Dear colleague,

The rule that the coupling in time-dependent density-functional tight binding (TD-DFTB) redistributes oscillator strength without changing the total rests on an assumption: the same coupling enters both blocks of the response matrix. Fock exchange breaks it. Here is the correction, with its size for the plasmon of a model Na₈ cluster.

**Where the assumption enters.** I use atomic units, a closed shell of $N$ electrons and real orbitals, $i,j$ occupied and $a,b$ empty, with gaps $w_{ia}$. Transition charges on atoms at $\mathbf R_A$ give dipoles $\mathbf d_{ia}=\sum_A q_A^{ia}\mathbf R_A$, whose components along $k=x,y,z$ form vectors $d_k$. Let $M_\pm=\mathsf A\pm\mathsf B$ be the sum and difference of the singlet response blocks, taken symmetric, positive definite and independent of frequency. Casida's equations give excitation energies and oscillator strengths:

$$M_-^{1/2}M_+M_-^{1/2}F_I=\Omega_I^2F_I,\qquad f_I=\frac43\sum_k\left(d_k^TM_-^{1/2}F_I\right)^2 .$$

The orthonormal $F_I$ are complete, so

$$S\equiv\sum_If_I=\frac43\sum_kd_k^TM_-d_k,\qquad \bar\alpha\equiv\sum_I\frac{f_I}{\Omega_I^2}=\frac43\sum_kd_k^TM_+^{-1}d_k. \tag{1}$$

The second sum is the coupled-perturbed mean polarisability, because a static field $E$ along $k$ mixes the orbitals with amplitudes $u=-EM_+^{-1}d_k$ and induces the dipole $-4d_k^Tu$.

Now assume $\mathsf A=w+K$ and $\mathsf B=K$, with $w$ the diagonal matrix of gaps. The coupling $K$ cancels from $M_-$, and $S$ becomes

$$S_w=\frac43\sum_{ia}w_{ia}|\mathbf d_{ia}|^2. \tag{2}$$

The polarisability identity did not need this step.

**Dropping it.** Take one orthonormal basis function per atom, with orbital coefficients $C_{Ap}$. Then $q_A^{pq}=C_{Ap}C_{Aq}$ and $(pq|rs)=\sum_{AB}q_A^{pq}\gamma_{AB}q_B^{rs}$, where $\gamma_{AB}=\gamma_{BA}>0$ is the interaction between atomic charges and sums run over ordered pairs. With $K_{ia,jb}=2(ia|jb)$ and a fraction $c$ of Fock exchange,

$$\mathsf A_{ia,jb}=w_{ia}\delta_{ij}\delta_{ab}+K_{ia,jb}-c\,(ij|ab),\qquad \mathsf B_{ia,jb}=K_{ia,jb}-c\,(ib|ja).$$

Let $\rho_{AB}=\sum_iC_{Ai}C_{Bi}$ project onto the occupied orbitals, let $x$ be the diagonal matrix of atomic coordinates, and set $T=\rho x(1-\rho)$. Since $T_{AB}=\sum_{ia}C_{Ai}d^x_{ia}C_{Ba}$,

$$\sum_{ia,jb}d^x_{ia}d^x_{jb}\left[(ij|ab)\pm(ib|ja)\right]=\frac12\sum_{AB}\gamma_{AB}(T_{AB}\pm T_{BA})^2. \tag{3}$$

For the lower sign, $T-T^T=[\rho,x]$ has elements $\rho_{AB}(x_B-x_A)$. Adding the three directions in (1) gives the correction, in terms of the interatomic distances $R_{AB}$:

$$\Delta S=S-S_w=-\frac{2c}{3}\sum_{AB}\gamma_{AB}\,\rho_{AB}^2R_{AB}^2. \tag{4}$$

At fixed orbitals it is linear in $c$, with no higher terms. For $c>0$ the kernel removes strength.

Exchange also changes the gaps. The self-consistent Hamiltonian has off-diagonal elements $H_{AB}=h_{AB}-c\gamma_{AB}\rho_{AB}$, where $h_{AB}$ is the hopping. From

$$\sum_{ia}w_{ia}(d^x_{ia})^2=\tfrac12\mathrm{Tr}\,\rho[x,[H,x]],\qquad [x,[H,x]]_{AB}=-H_{AB}(x_A-x_B)^2,$$

we get $S_w=-\frac23\sum_{AB}H_{AB}\rho_{AB}R_{AB}^2$. Its exchange part cancels (4), leaving

$$S=-\frac23\sum_{AB}h_{AB}\,\rho_{AB}R_{AB}^2. \tag{5}$$

Exchange therefore reaches the total through $\rho$ alone. The Thomas–Reiche–Kuhn value $N$ would follow from $[x,[h,x]]=1$ in each direction, which this commutator, having zero diagonal, cannot satisfy.

**The size for Na₈.** Assume a cube of edge $L=$ 3.5 Å with one electron per corner, hopping $-t$ along the edges with $t=$ 0.7 eV, and $\gamma_{AB}=(R_{AB}^2+U^{-2})^{-1/2}$ with $U=$ 4 eV. All three values are assumed, so the results are the model's. Write $\gamma_0,\gamma_1,\gamma_2,\gamma_3$ for the same site, an edge, a face diagonal and a body diagonal.

Put the corners at $\frac L2(s_x,s_y,s_z)$ with $s_k=\pm1$. In the solution with cubic symmetry the orbitals are products of these signs divided by $\sqrt8$, and $1,s_x,s_y,s_z$ are filled. At the four separations $\rho_{AB}=\frac12,\frac14,0,-\frac14$, independent of $c$. With three edges and one body diagonal at each of the eight corners, (4) and (5) give

$$\Delta S=-cL^2(\gamma_1+\gamma_3),\qquad S=4tL^2 .$$

Light polarised along $x$ drives two transitions, $s_y\to s_xs_y$ and $s_z\to s_xs_z$, each with dipole $L/2$ and gap $w=2t+c(\gamma_1+\gamma_3)/2$. No other combination of transitions has the symmetry of their sum, so $d_x$ is an eigenvector of both $M_\pm$, with eigenvalues $m_\pm$. One threefold degenerate line, the model's plasmon, thus carries all of $S$.

Since $d_x^Td_x=L^2/2$, (1) gives $m_-=2t$. Both transitions have charges $s_x/8$, so their four elements of $K$ equal $(\gamma_0+\gamma_1-\gamma_2-\gamma_3)/4$. With $T_{AB}=\frac L2\,s_x^B(s_y^As_y^B+s_z^As_z^B)/8$, the upper sign in (3) gives $L^2(\gamma_0+\gamma_2)/4$. Hence

$$m_+=w+\gamma_0+\gamma_1-\gamma_2-\gamma_3-\frac c2(\gamma_0+\gamma_2),\qquad \Omega=\sqrt{2t\,m_+},\qquad \bar\alpha=\frac{S}{\Omega^2}.$$

The full $M_\pm$ are linear in $c$, and diagonalisation at $c=0$ and $c=1$ shows them positive definite, so (1) holds throughout that interval. For three assumed exchange fractions, with $\bar\alpha$ as a polarisability volume:

| $c$ | $w$ (eV) | $S_w$ | $\Delta S$ | $S$ | $\Omega$ (eV) | $\bar\alpha$ (Å³) |
|---|---|---|---|---|---|---|
| 0 | 1.40 | 4.50 | 0 | 4.50 | 2.33 | 91.1 |
| 0.25 | 2.01 | 6.47 | -1.97 | 4.50 | 2.27 | 95.5 |
| 1 | 3.86 | 12.40 | -7.89 | 4.50 | 2.10 | 111.9 |

At $c=$ 0.25, exchange lowers the plasmon by 2.4% and leaves its strength unchanged, yet (2) overstates that strength by 44%. At $c=$ 0.44, (2) would even return $N=8$, while the model's spectrum still holds 56% of that value. In this model, the total strength with Fock exchange is therefore $S_w+\Delta S$, not $S_w$.

Compared with the model's total $S$, which stays at 4.50, the estimate $S_w$ of (2) agrees only at $c=0$ and then rises linearly, passing $N$ at $c=$ 0.44. The plot shows both against $c$ at fixed $L=$ 3.5 Å, $t=$ 0.7 eV and $U=$ 4 eV, together with the correction $\Delta S$ of (4), which falls exactly as fast as $S_w$ rises.

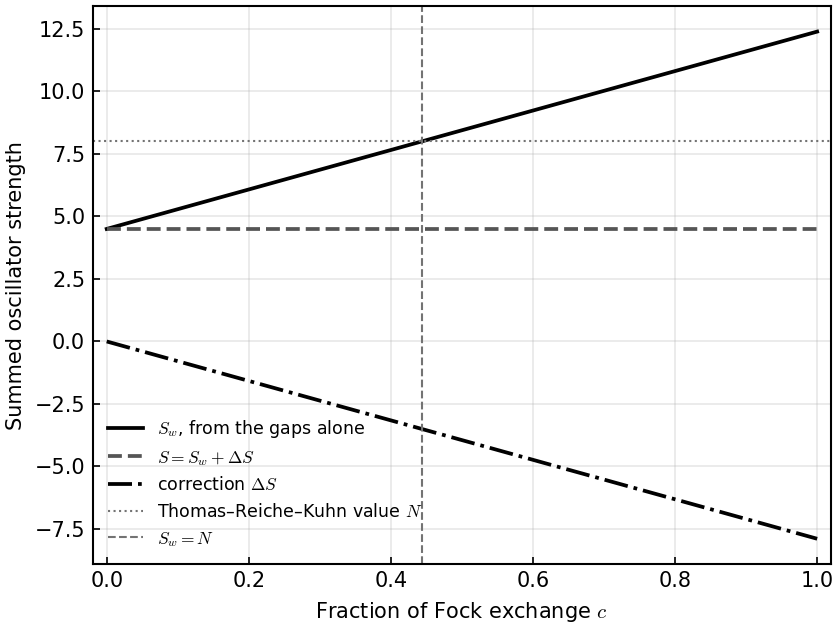

